\section*{Buckling of a capacitor electrode between its base and a support lattice}

\subsection*{Model and conventions}

We model the bottom electrode of a DRAM cell capacitor as a straight rod of uniform round cross-section. It stands on a base at $z=0$ and is held by a support lattice at $z=L$. A tube has outer diameter $d_o$ and inner diameter $d_i$; a solid pillar is the case $d_o=d$, $d_i=0$. The problems below find the height at which the rod buckles, from four premises.

\begin{enumerate}
\item The rod is homogeneous and linearly elastic, with Young's modulus $E$ along its axis. It is slender and obeys Euler--Bernoulli theory: cross-sections stay plane and normal to the axis, and each lengthwise fibre is under uniaxial stress.
\item Base and support are rigid, do not move relative to each other, and clamp the ends of the rod. No other load acts on it.
\item Released from the support, the rod would have the length $L(1+e_m)$. This defines the mismatch strain $e_m$, which is positive when the mounted rod is compressed. Elastic strain and stress count as positive in tension, and the axial force $P$ counts as positive in compression.
\item The rod bends in the $xz$ plane. Its axis has the axial displacement $u(z)$ and the lateral displacement $w(z)$, both measured from the straight mounted state, and a prime means $d/dz$. Strains and slopes are small: the strain is kept to first order in $e_m$, $u'$, $w''$ and $w'^2$.
\end{enumerate}

The clamps impose
\begin{equation}
u=0,\qquad w=0,\qquad w'=0 \qquad \text{at } z=0 \text{ and } z=L .
\label{eq:bc}
\end{equation}

\subsection*{Problem 1. The force in the straight electrode}

Find the stress and the axial force in a straight electrode of cross-sectional area $A$.

\textbf{Solution.} The mounting shortens the rod from $L(1+e_m)$ to $L$. Its elastic strain is $-e_m/(1+e_m)$, which is $-e_m$ to first order. Hooke's law gives the stress $\sigma_0$ and the compressive force $P_0$:
\begin{equation}
\sigma_0=-Ee_m,\qquad P_0=EAe_m .
\label{eq:P0}
\end{equation}
Because the supports prescribe a strain, the load is proportional to the modulus of the rod itself.

\subsection*{Problem 2. The cross-section}

Compute the area $A$, the second moment $I=\int x^2\,dA$ and their ratio, with $x$ measured from the axis.

\textbf{Solution.} In polar coordinates $x=r\cos\varphi$ and $dA=r\,dr\,d\varphi$, with $r$ between $d_i/2$ and $d_o/2$. The first moment $\int x\,dA$ vanishes by symmetry, and
\begin{equation}
A=\frac{\pi}{4}\left(d_o^2-d_i^2\right),\qquad
I=\int_0^{2\pi}\!\cos^2\varphi\,d\varphi\int_{d_i/2}^{d_o/2}\! r^3\,dr=\frac{\pi}{64}\left(d_o^4-d_i^4\right).
\end{equation}
Since $d_o^4-d_i^4=(d_o^2-d_i^2)(d_o^2+d_i^2)$, the ratio is
\begin{equation}
\frac{I}{A}=\frac{D^2}{16},\qquad D^2\equiv d_o^2+d_i^2 .
\label{eq:D}
\end{equation}
For a solid pillar the effective diameter $D$ equals $d$. The section is round, so $I$ is the same for every choice of the bending plane.

\subsection*{Problem 3. Energy and equilibrium of a bent electrode}

Express the elastic energy through $w(z)$ alone, and derive the equation of equilibrium.

\textbf{Solution.} An element $dz$ of the axis acquires the length $\sqrt{(1+u')^2+w'^2}\,dz$, which is $(1+u'+w'^2/2)\,dz$ to the order kept. Bending adds the strain $-xw''$ to the fibre at $x$. The elastic strain is therefore
\begin{equation}
\varepsilon=\varepsilon_a-xw'',\qquad \varepsilon_a=u'+\tfrac12 w'^2-e_m .
\end{equation}
We integrate the energy density $E\varepsilon^2/2$ over the volume. The cross term contains the first moment of the section and vanishes, leaving
\begin{equation}
U=\frac{EA}{2}\int_0^L\varepsilon_a^2\,dz+\frac{EI}{2}\int_0^L w''^2\,dz .
\end{equation}
Since $u$ vanishes at both ends, the mean of $\varepsilon_a$ along the rod is $s-e_m$, where
\begin{equation}
s=\frac{1}{2L}\int_0^L w'^2\,dz
\label{eq:s}
\end{equation}
is the relative length that the axis gains by bowing. Among functions with a given mean, the constant has the smallest integral of its square. Minimising over $u$ thus makes $\varepsilon_a=s-e_m$ everywhere, and
\begin{equation}
U=\frac{EAL}{2}(e_m-s)^2+\frac{EI}{2}\int_0^L w''^2\,dz,\qquad P=EA(e_m-s).
\label{eq:U}
\end{equation}
The straight rod has $s=0$ and the energy $U_0=EALe_m^2/2$. For $e_m>0$, a slight bow lowers the first term of $U$ and raises the second.

Now change $w$ by a small function $\eta(z)$ that obeys the clamp conditions. To first order $s$ changes by $L^{-1}\int w'\eta'\,dz$, so $U$ changes by $\int(EIw''\eta''-Pw'\eta')\,dz$. Integration by parts produces no boundary terms, and the change vanishes for every $\eta$ if
\begin{equation}
EI\,w''''+P\,w''=0 .
\label{eq:ode}
\end{equation}

\subsection*{Problem 4. The lowest force that admits a bent shape}

Find the smallest $P$ for which Eq.~\eqref{eq:ode} has a nonzero solution with clamped ends, and find that solution.

\textbf{Solution.} Multiplying Eq.~\eqref{eq:ode} by $w$ and integrating by parts gives $EI\int w''^2dz=P\int w'^2dz$, so a bent solution needs $P>0$. Put $k^2=P/(EI)$. The general solution combines $1$, $z$, $\cos kz$ and $\sin kz$, and the two conditions at the base reduce it to
\begin{equation}
w=a\,(1-\cos kz)+b\,(kz-\sin kz).
\end{equation}
With $q=kL$, the conditions $w=0$ and $w'=0$ at the support read
\begin{equation}
\begin{pmatrix}1-\cos q & q-\sin q\\ \sin q & 1-\cos q\end{pmatrix}
\begin{pmatrix}a\\ b\end{pmatrix}=0 .
\label{eq:matrix}
\end{equation}
A nonzero solution exists when the determinant vanishes:
\begin{equation}
2-2\cos q-q\sin q=4\sin\frac q2\left(\sin\frac q2-\frac q2\cos\frac q2\right)=0 .
\end{equation}
The factor $\sin(q/2)$ has its first positive zero at $q=2\pi$. The bracket is $g(y)=\sin y-y\cos y$ with $y=q/2$. It starts from $g(0)=0$ and has the derivative $y\sin y$, which is positive for $0<y<\pi$, so it has no zero for $0<q\le2\pi$; its first one lies at $q=8.99$. The lowest root is therefore $q=2\pi$, for which the first row of Eq.~\eqref{eq:matrix} requires $b=0$. The critical force and the mode are
\begin{equation}
P_c=\frac{4\pi^2EI}{L^2},\qquad w=\frac{\delta}{2}\left(1-\cos\frac{2\pi z}{L}\right),
\label{eq:mode}
\end{equation}
where $\delta$ is the deflection at mid-height.

\subsection*{Problem 5. The buckling criterion}

Show that the straight electrode loses its stability when $P_0$ exceeds $P_c$. Write this as a condition on the height, for a solid pillar and for a tube.

\textbf{Solution.} By Eqs.~\eqref{eq:P0}, \eqref{eq:D} and \eqref{eq:mode}, the two forces are equal when the mismatch has the value
\begin{equation}
e_c=\frac{P_c}{EA}=\frac{4\pi^2I}{AL^2}=\frac{\pi^2D^2}{4L^2}.
\label{eq:ec}
\end{equation}
To decide stability, we compare the energy of an arbitrary clamped shape with $U_0$. The slope $w'$ has equal values at the two ends, so its Fourier series of period $L$ can be differentiated term by term. The series has no constant term, because $\int w'dz=w(L)-w(0)=0$. Every wave number in it is then at least $2\pi/L$, and Parseval's theorem gives
\begin{equation}
\int_0^L w''^2\,dz\ \ge\ \frac{4\pi^2}{L^2}\int_0^L w'^2\,dz=\frac{8\pi^2s}{L},
\label{eq:ineq}
\end{equation}
with equality for the mode of Eq.~\eqref{eq:mode}. The bending energy is thus at least $EALe_cs$, and Eq.~\eqref{eq:U} yields
\begin{equation}
U-U_0\ \ge\ \frac{EAL}{2}\left[s^2-2(e_m-e_c)\,s\right].
\label{eq:bound}
\end{equation}
Every bent shape has $s>0$. For $e_m\le e_c$ the right side is then positive, and the straight rod is the state of lowest energy. For $e_m>e_c$ the mode, which attains the bound, has $U<U_0$ at arbitrarily small amplitude, and the straight rod is unstable.

Solving $e_m>e_c$ for the height gives the buckling condition of a solid pillar,
\begin{equation}
\frac{L}{d}>\frac{\pi}{2\sqrt{e_m}} .
\label{eq:result}
\end{equation}
For a tube $d^2$ is replaced by $d_o^2+d_i^2$, and the critical height is
\begin{equation}
L_c=\frac{\pi}{2}\sqrt{\frac{d_o^2+d_i^2}{e_m}} .
\label{eq:Lc}
\end{equation}
Young's modulus has dropped out, because the load $P_0$ and the critical force $P_c$ are both proportional to it. At fixed outer diameter, hollowing the electrode multiplies $L_c$ by $\sqrt{1+d_i^2/d_o^2}$, a factor between $1$ and $\sqrt2$. Removing the core lowers the bending stiffness $EI$, but it lowers the area, and with it the load, by a larger fraction.

\subsection*{Problem 6. The deflection beyond the threshold}

For $L>L_c$, find the deflection, the largest slope and the axial force in the state of lowest energy.

\textbf{Solution.} The right side of Eq.~\eqref{eq:bound} is smallest at $s=e_m-e_c$. The mode attains the bound, so the mode with this value of $s$ minimises the energy. Its slope is $w'=(\pi\delta/L)\sin(2\pi z/L)$, and Eq.~\eqref{eq:s} gives $s=\pi^2\delta^2/(4L^2)$. Using Eq.~\eqref{eq:ec} and $e_m/e_c=L^2/L_c^2$, we obtain
\begin{equation}
\delta=\frac{2L}{\pi}\sqrt{e_m-e_c}=D\sqrt{\frac{L^2}{L_c^2}-1}.
\label{eq:delta}
\end{equation}
The largest slope is $\pi\delta/L=2\sqrt{e_m-e_c}$. Its square is less than $4e_m$, so a small mismatch gives the small slopes of premise 4. The force follows from Eq.~\eqref{eq:U}:
\begin{equation}
P=EAe_c=P_c=P_0\,\frac{L_c^2}{L^2}.
\label{eq:Pafter}
\end{equation}
At a given height, mismatch in excess of $e_c$ goes into the bow and leaves the force unchanged.

\subsection*{Problem 7. Changing the supports}

(a) Rigid clamping supports divide an electrode of total height $H$ into $n$ equal spans, each with the mismatch $e_m$. When does it stay straight? (b) Relax premise 2 for a single span: the support slides freely sideways, but keeps its height and still prevents rotation. Find the critical height.

\textbf{Solution.} (a) Each span obeys Eq.~\eqref{eq:bc} at its own ends, so the energies of the spans can be minimised separately. The electrode stays straight if
\begin{equation}
H\le nL_c .
\label{eq:spans}
\end{equation}

(b) The condition $w(L)=0$ is lost. Equation~\eqref{eq:U} was derived without it and still holds. The slope vanishes at both ends but may now have a nonzero mean, so we expand it in the functions $\sin(j\pi z/L)$ with $j=1,2,\dots$ The lowest wave number is $\pi/L$, and it belongs to the shape $w\propto1-\cos(\pi z/L)$. In Eq.~\eqref{eq:ineq} the factor $4\pi^2/L^2$ becomes $\pi^2/L^2$. The critical strain is divided by four, and
\begin{equation}
L_c^{\mathrm{slide}}=\frac{\pi D}{4\sqrt{e_m}}=\frac{L_c}{2}.
\label{eq:slide}
\end{equation}

\subsection*{Problem 8. The load on a TiN pillar}

A solid TiN pillar has the diameter $d=25$~nm and a compressive mismatch strain of 0.2\,\%. Assume that it is a cubic single crystal with the elastic constants of bulk TiN, and that its axis lies along $[100]$ or $[111]$. The compiled values are $C_{11}=625$~GPa, $C_{12}=165$~GPa and $C_{44}=163$~GPa (listed by Wang et al.\ 2016, temperature not stated). Find the stress and the force in the straight pillar.

\textbf{Solution.} Split a uniaxial stress $\sigma$ into its hydrostatic and traceless parts. The hydrostatic part $\sigma/3$ produces an axial strain equal to itself divided by $C_{11}+2C_{12}$. Written in the cube axes, the traceless part is diagonal for $[100]$ and has a zero diagonal for $[111]$. In either case it produces a strain equal to itself divided by $2G$, with $G=(C_{11}-C_{12})/2$ for $[100]$ and $G=C_{44}$ for $[111]$. Its axial component is $2\sigma/3$, so
\begin{equation}
\frac1E=\frac{1}{3(C_{11}+2C_{12})}+\frac{1}{3G}.
\end{equation}
With $A=491$~nm$^2$, Eq.~\eqref{eq:P0} gives for the two model crystals:

\begin{center}
\begin{tabular}{lccc}
Axis & $E$ (GPa) & $|\sigma_0|$ (GPa) & $P_0$ (nN)\\
\hline
$[100]$ & 556 & 1.11 & 546\\
$[111]$ & 418 & 0.835 & 410
\end{tabular}
\end{center}

\subsection*{Problem 9. How tall can the TiN pillar be?}

(a) Find the critical height of the pillar of Problem 8. Compare it with that of the same pillar under a sliding support, and with that of a clamped tube of the same outer diameter and mismatch and an assumed inner diameter of 15~nm. (b) For an assumed electrode height $H=1300$~nm, find the state of the solid pillar with one rigid support at the top, and the number of spans that keeps it straight.

\textbf{Solution.} (a) Equation~\eqref{eq:result} gives
\begin{equation}
\frac{L_c}{d}=\frac{\pi}{2\sqrt{e_m}}=35.1,\qquad L_c=878\ \mathrm{nm}.
\end{equation}
This holds for both orientations of Problem 8, although their forces differ. With a sliding support, Eq.~\eqref{eq:slide} lowers the critical height to 439~nm. The model tube has $D=29.2$~nm, and Eq.~\eqref{eq:Lc} raises its critical height to 1024~nm.

(b) A single span of height $H$ has the critical strain $e_c=0.0913\,\%$. The mismatch exceeds this, so the model pillar buckles. By Eq.~\eqref{eq:delta} it bows out by $\delta=27.3$~nm at mid-height, which is more than its own diameter, and its largest slope is 0.0660. By Eq.~\eqref{eq:Pafter} the force falls to 0.456 of $P_0$.

Hollowing cannot keep this span straight: every tube of the same outer diameter has a critical height below $\sqrt2\,L_c=1242$~nm, which is less than $H$. A second rigid support at mid-height does keep it straight. By Eq.~\eqref{eq:spans} two spans of 650~nm are stable, since each is shorter than the 878~nm above which a clamped pillar of 25~nm diameter buckles under a mismatch strain of 0.2\,\%.

The plot below shows the deflection of Eq.~\eqref{eq:delta} against the height of a clamped span, at an outer diameter of 25~nm and a mismatch of 0.2\,\%, for the solid pillar, the model tube with $d_i=15$~nm and the limit of a thin wall. Each electrode stays straight up to its critical height, 878, 1024 and 1242~nm respectively, and then bows out, at first as $\sqrt{L-L_c}$. All three thresholds lie between $H/2$ and $H$, so hollowing only reduces the bow of the full span, whereas halving the span removes it.

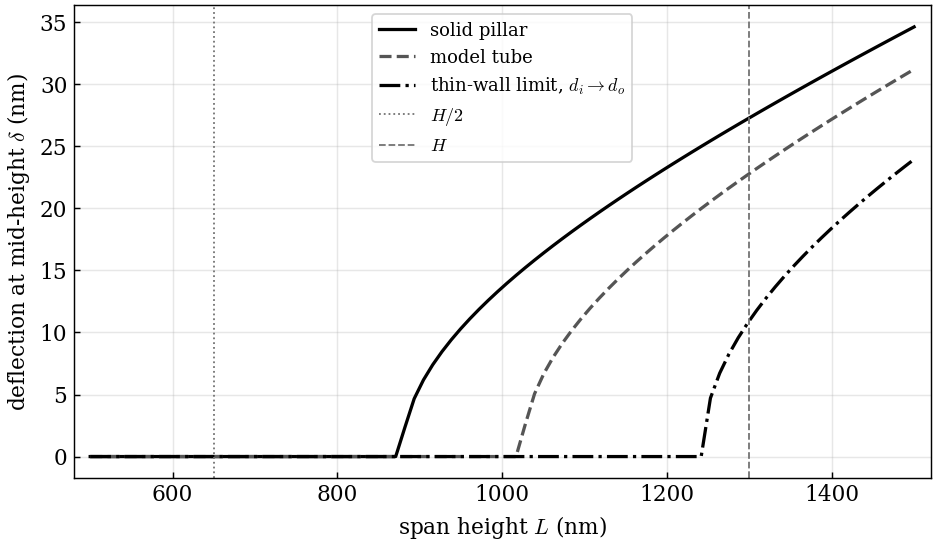

